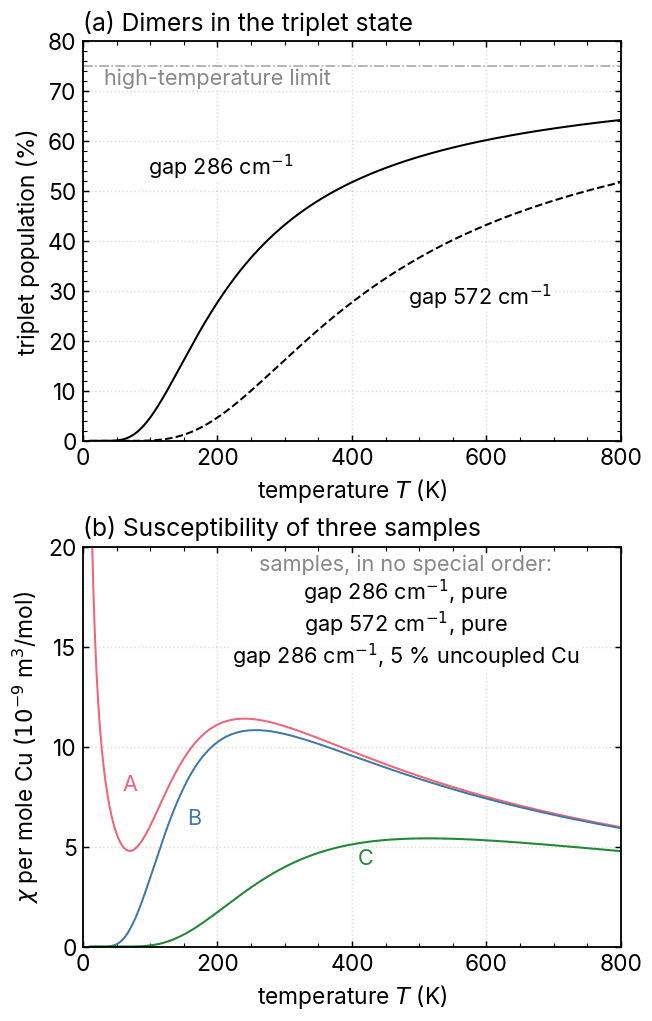

**Prediction: what happens to curve A if the gap is halved to 143 cm⁻¹, with 5 % of the copper still uncoupled?**

The curves are calculated for pairs of copper(II) ions, as in copper(II) acetate. Each pair has a nonmagnetic singlet ground state and a magnetic triplet above it, separated by a gap $\Delta$ that stays constant with temperature.

**Panel (a): populations.** Read the solid curve at 200 K and the dashed one at 400 K, then compare 400 K with 800 K. Each pair of readings matches. Doubling the gap doubles the temperature needed for a given triplet population $P$, because $P$ depends only on $\Delta/T$.

**Curves B and C: magnetic response.** These are the pure samples, with C having the larger gap. C peaks at twice the temperature of B, but at half the height. The susceptibility $\chi$ follows $P/T$: at matching populations, the hotter triplets are harder to align.

**Curve A: uncoupled copper.** Its steep rise on cooling comes from single spins that have no partner to cancel them. Their contribution goes as $1/T$ and knows nothing of the gap. Yet it fits the same scaling: at half the temperature, a $1/T$ term is twice as large.

So the whole of curve A can be redrawn by one rule: **halve every temperature and double every height.**

- The maximum, now near 240 K and 11.4, should move to about 120 K and 23 (in the units of the axis), above the top of the present frame.
- The dip should survive. Read its position on A and apply the rule: it becomes colder and higher, although the amount of uncoupled copper is unchanged.
- Below about 20 K, the new curve should lie on the old one. There almost only the $1/T$ term is left, and the rule slides that curve along itself.

The height of the dip alone therefore can't tell you how much uncoupled copper a sample contains; you need the gap too. The cold tail gives the amount directly.